\paragraph{The result under comment.}
Donor spins in silicon are driven on resonance by the field of a linear resonator. The field amplitude differs from donor to donor. Its relative deviation from the mean is Gaussian with rms $\sigma$, stays constant during the drive, and does not depend on the drive power. The contrast of the ensemble Rabi oscillation then falls to $1/e$ of its initial value after
\begin{equation}
N_{1/e}=\frac{1}{\sqrt{2}\,\pi\,\sigma}
\label{eq:result}
\end{equation}
cycles. Here $e$ is the base of natural logarithms, and one cycle is one period of the mean Rabi frequency. The comments below take up phrases and premises of this statement.

\paragraph{To ``driven on resonance''.}
The model treats the addressed transition of each donor as an isolated two-level system with angular frequency $\omega$, the same for all donors and equal to the drive frequency. Relaxation, dephasing and coupling between donors are set to zero. Of the oscillating field, the component that rotates with the spin is kept. With Pauli matrices $\sigma_x,\sigma_y,\sigma_z$, donor $j$ has the Hamiltonian
\begin{equation}
H_j^{\mathrm{lab}}=\frac{\hbar\omega}{2}\sigma_z+\frac{\hbar\Omega_j}{2}\left(\sigma_x\cos\omega t+\sigma_y\sin\omega t\right),
\label{eq:lab}
\end{equation}
where $\Omega_j$ is its Rabi frequency in radians per unit time. The frame change $R=\exp(i\omega t\sigma_z/2)$ gives
\begin{equation}
H_j=RH_j^{\mathrm{lab}}R^\dagger+i\hbar\,\frac{dR}{dt}R^\dagger=\frac{\hbar\Omega_j}{2}\sigma_x .
\label{eq:rot}
\end{equation}
The first term turns the rotating field into a static one along $x$ and leaves $\hbar\omega\sigma_z/2$ unchanged. The second term equals $-\hbar\omega\sigma_z/2$ and cancels it. Since $R$ commutes with $\sigma_z$, the populations are the same in both frames.

\paragraph{To ``Rabi oscillation''.}
Write $\theta_j=\Omega_jt$ for the rotation angle. Because $\sigma_x^2=1$, the propagator is
\begin{equation}
U_j=e^{-i\theta_j\sigma_x/2}=\cos\frac{\theta_j}{2}-i\sigma_x\sin\frac{\theta_j}{2}.
\label{eq:prop}
\end{equation}
The matrices $\sigma_x$ and $\sigma_z$ anticommute, so $\sigma_zU_j=U_j^\dagger\sigma_z$. With $\sigma_x\sigma_z=-i\sigma_y$ this yields
\begin{equation}
U_j^\dagger\sigma_zU_j=e^{i\theta_j\sigma_x}\sigma_z=\sigma_z\cos\theta_j+\sigma_y\sin\theta_j .
\label{eq:heis}
\end{equation}
Let every donor start in the state $\rho=(1+p\,\sigma_z)/2$ with the same polarization $p\neq0$. The trace of $\sigma_y\sigma_z$ vanishes, hence
\begin{equation}
\langle\sigma_z\rangle_j(t)=p\cos\Omega_jt .
\label{eq:single}
\end{equation}
The full angle appears here, although the propagator contains the half angle. One cycle is therefore $\Omega_jt=2\pi$. Incomplete polarization scales the whole curve by $p$ and drops out once the signal is divided by its initial value.

\paragraph{To ``does not depend on the drive power''.}
In a linear resonator the field amplitude at donor $j$ is $B_j=b_j\sqrt{P}$, where $P$ is the drive power and $b_j$ does not depend on $P$. The Rabi frequency is $\Omega_j=\kappa B_j$, with the same $\kappa$ for all donors. Let a bar denote the ensemble mean. Then
\begin{equation}
\Omega_j=\bar\Omega\,(1+x_j),\qquad \bar\Omega=\kappa\bar b\sqrt{P},\qquad x_j=\frac{b_j}{\bar b}-1 .
\label{eq:scale}
\end{equation}
The power has cancelled from $x_j$. The absolute spread of Rabi frequencies, $\sigma\bar\Omega$, grows as $\sqrt{P}$, while the relative spread $\sigma$ stays put.

\paragraph{To ``field amplitude''.}
The symbol $\sigma$ refers to the field and not to its square. For Gaussian $x$ of zero mean, $(1+x)^2$ has mean $1+\sigma^2$. Its variance is that of $2x+x^2$, namely $4\sigma^2+2\sigma^4$, because the covariance of $x$ and $x^2$ is the third moment and vanishes. The relative rms of the squared field is thus
\begin{equation}
\sigma_{B^2}=\frac{\sqrt{4\sigma^2+2\sigma^4}}{1+\sigma^2},
\label{eq:square}
\end{equation}
which tends to $2\sigma$ for small $\sigma$. A spread quoted for the squared field has to be converted before it enters equation (\ref{eq:result}).

\paragraph{To ``stays constant during the drive''.}
This premise makes the angle a product, $\theta_j=\bar\Omega t(1+x_j)$, so that its deviation from the mean grows linearly in time. The same average describes a single donor measured in many runs, if its relative amplitude error is drawn afresh from the same Gaussian before each run and held during it. This is the quasi-static noise model.

The mean amplitude itself may vary in time. If all fields share a pulse shape $f(t)$, so that $\Omega_j(t)=\bar\Omega f(t)(1+x_j)$, the Hamiltonians at different times are all proportional to $\sigma_x$ and commute. The angle is then $\theta(1+x_j)$ with $\theta=\bar\Omega\int_0^t f(t')\,dt'$. The results below that are written in terms of $\theta$, without $t$, hold with this $\theta$, and cycles are counted as $\theta/2\pi$. For constant drive, $f=1$ and $\theta=\bar\Omega t$.

\paragraph{To ``Gaussian''.}
Let the ensemble be large enough to replace the sum over donors by an integral, with equal weight for each donor. Put $x=\sigma z$, where $z$ has the density $g(z)=e^{-z^2/2}/\sqrt{2\pi}$. The normalized signal is
\begin{equation}
S(\theta)=\int_{-\infty}^{\infty}g(z)\cos\left[\theta(1+\sigma z)\right]dz .
\label{eq:avg}
\end{equation}
Expand the cosine of the sum. The part with $\sin(\theta\sigma z)$ is odd in $z$ and integrates to zero. What remains is
\begin{equation}
S(\theta)=G(\sigma\theta)\cos\theta,\qquad G(k)=\int_{-\infty}^{\infty}g(z)\cos(kz)\,dz .
\label{eq:split}
\end{equation}
The integral $G$ follows from a differential equation. Differentiation under the integral is allowed because $|z|g(z)$ is integrable. Using $g'(z)=-zg(z)$ and one integration by parts, whose boundary terms vanish,
\begin{equation}
G'(k)=-\int_{-\infty}^{\infty}zg\sin(kz)\,dz=\int_{-\infty}^{\infty}g'\sin(kz)\,dz=-k\,G(k).
\label{eq:ode}
\end{equation}
With $G(0)=1$ the solution is $G(k)=e^{-k^2/2}$, and so
\begin{equation}
S(\theta)=e^{-\sigma^2\theta^2/2}\cos\theta .
\label{eq:signal}
\end{equation}
The Gaussian extends to $1+x<0$. Such a value stands for a drive of reversed phase, and since the cosine is even it gives the same signal as the drive of equal strength and normal phase.

\paragraph{To ``contrast''.}
The contrast is the factor in front of the cosine,
\begin{equation}
C(\theta)=e^{-\sigma^2\theta^2/2}=e^{-(\sigma\bar\Omega t)^2/2}.
\label{eq:contrast}
\end{equation}
It equals $|S|$ at whole and half cycles, where $|\cos\theta|=1$. It is not the height of the turning points. Setting $dS/d\theta=0$ gives $\tan\theta=-\sigma^2\theta$, and there
\begin{equation}
|S|=\frac{C(\theta)}{\sqrt{1+\sigma^4\theta^2}} .
\label{eq:turn}
\end{equation}
The definition through the envelope makes the contrast a smooth function of $\theta$, so that a non-integer cycle count has a meaning.

\paragraph{To ``after $N_{1/e}$ cycles''.}
The condition $C=e^{-1}$ reads $\sigma^2\theta^2/2=1$, with the positive root $\theta=\sqrt{2}/\sigma$. Division by $2\pi$ gives
\begin{equation}
N_{1/e}=\frac{\theta}{2\pi}=\frac{\sqrt{2}}{2\pi\sigma}=\frac{1}{\sqrt{2}\,\pi\,\sigma},
\label{eq:count}
\end{equation}
which is equation (\ref{eq:result}). For constant drive the corresponding time is $t_{1/e}=\sqrt{2}/(\sigma\bar\Omega)$. It shortens as $1/\sqrt{P}$, and so does the period $2\pi/\bar\Omega$. Their ratio contains no power. For another threshold $c$ with $0<c<1$, the same steps give $N_c=\sqrt{2\ln(1/c)}/(2\pi\sigma)$.

\paragraph{To the premise of a fixed relative rms.}
Power independence rests on this premise, as a second noise term shows. Add to each Rabi frequency a static Gaussian error $y$ of zero mean and fixed rms $s$, independent of $x$ and of $P$. The angle error for constant drive is then $(\bar\Omega x+y)t$. Averages over independent variables factorize, and the odd parts vanish as before. The contrast becomes
\begin{equation}
C=e^{-(\sigma^2\bar\Omega^2+s^2)t^2/2},\qquad
N_{1/e}=\frac{1}{\sqrt{2}\,\pi\sqrt{\sigma^2+s^2/\bar\Omega^2}} .
\label{eq:additive}
\end{equation}
For $s>0$ the count rises with power towards the value in equation (\ref{eq:result}). For $\sigma=0$ it is proportional to $\bar\Omega$, hence to $\sqrt{P}$.

The cycle count bends from a rise proportional to $\bar\Omega$ into a plateau, and its two limits cross at $\sigma\bar\Omega=s$. The figure shows $N_{1/e}$ from equation (\ref{eq:additive}) against $\sigma\bar\Omega/s$, which grows as $\sqrt{P}$, with $s$ held fixed and $\sigma$ fixed at 5 percent. At the crossing the count is 3.18 cycles, below the plateau value of 4.50 cycles given by equation (\ref{eq:result}).

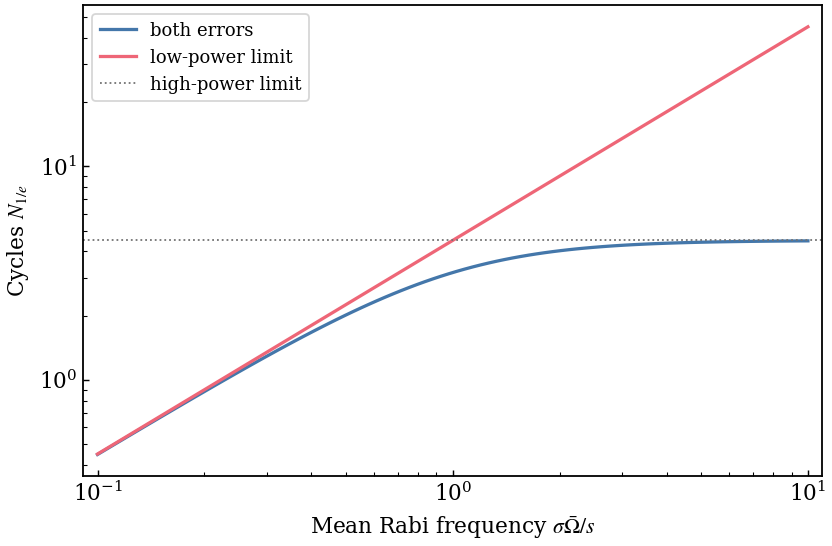

\paragraph{To the equal weights.}
Suppose instead that the detected signal weights each donor by its relative field $1+x$. The mean weight is 1, so the normalization is unchanged. The steps that led to equation (\ref{eq:signal}) also show that the average of $\sin[\theta(1+x)]$ is $e^{-\sigma^2\theta^2/2}\sin\theta$. Its derivative with respect to $\theta$ is the weighted signal,
\begin{equation}
S_w(\theta)=e^{-\sigma^2\theta^2/2}\left(\cos\theta-\sigma^2\theta\sin\theta\right).
\label{eq:weighted}
\end{equation}
The bracket is a cosine of amplitude $\sqrt{1+\sigma^4\theta^2}$ and shifted phase. Take this amplitude times the Gaussian as the weighted contrast. At $\theta=\sqrt{2}/\sigma$ it equals $e^{-1}\sqrt{1+2\sigma^2}$. It depends on $\theta$ and $\sigma$ alone, so the weighting leaves the power independence intact.

\paragraph{Numerical illustration.}
Take a donor ensemble whose resonator field has a spread of 5 percent, read as the relative rms $\sigma$ of the field amplitude. Equation (\ref{eq:result}) gives $N_{1/e}=$ 4.50 cycles. The contrast is 0.454 after 4 full cycles and 0.291 after 5, on either side of $1/e=$ 0.368. With the field-weighted signal, the contrast at $N_{1/e}$ is 0.3688 instead of 0.3679.

To see the role of power, let the mean Rabi period be an assumed 1000 ns at a reference power. The contrast then reaches $1/e$ after 4500 ns. Raise the power by an assumed factor of 100. The period becomes 100 ns and the decay time 450 ns. Both times have shrunk by the factor 10, and the oscillation again completes 4.50 cycles before its contrast has fallen to $1/e$.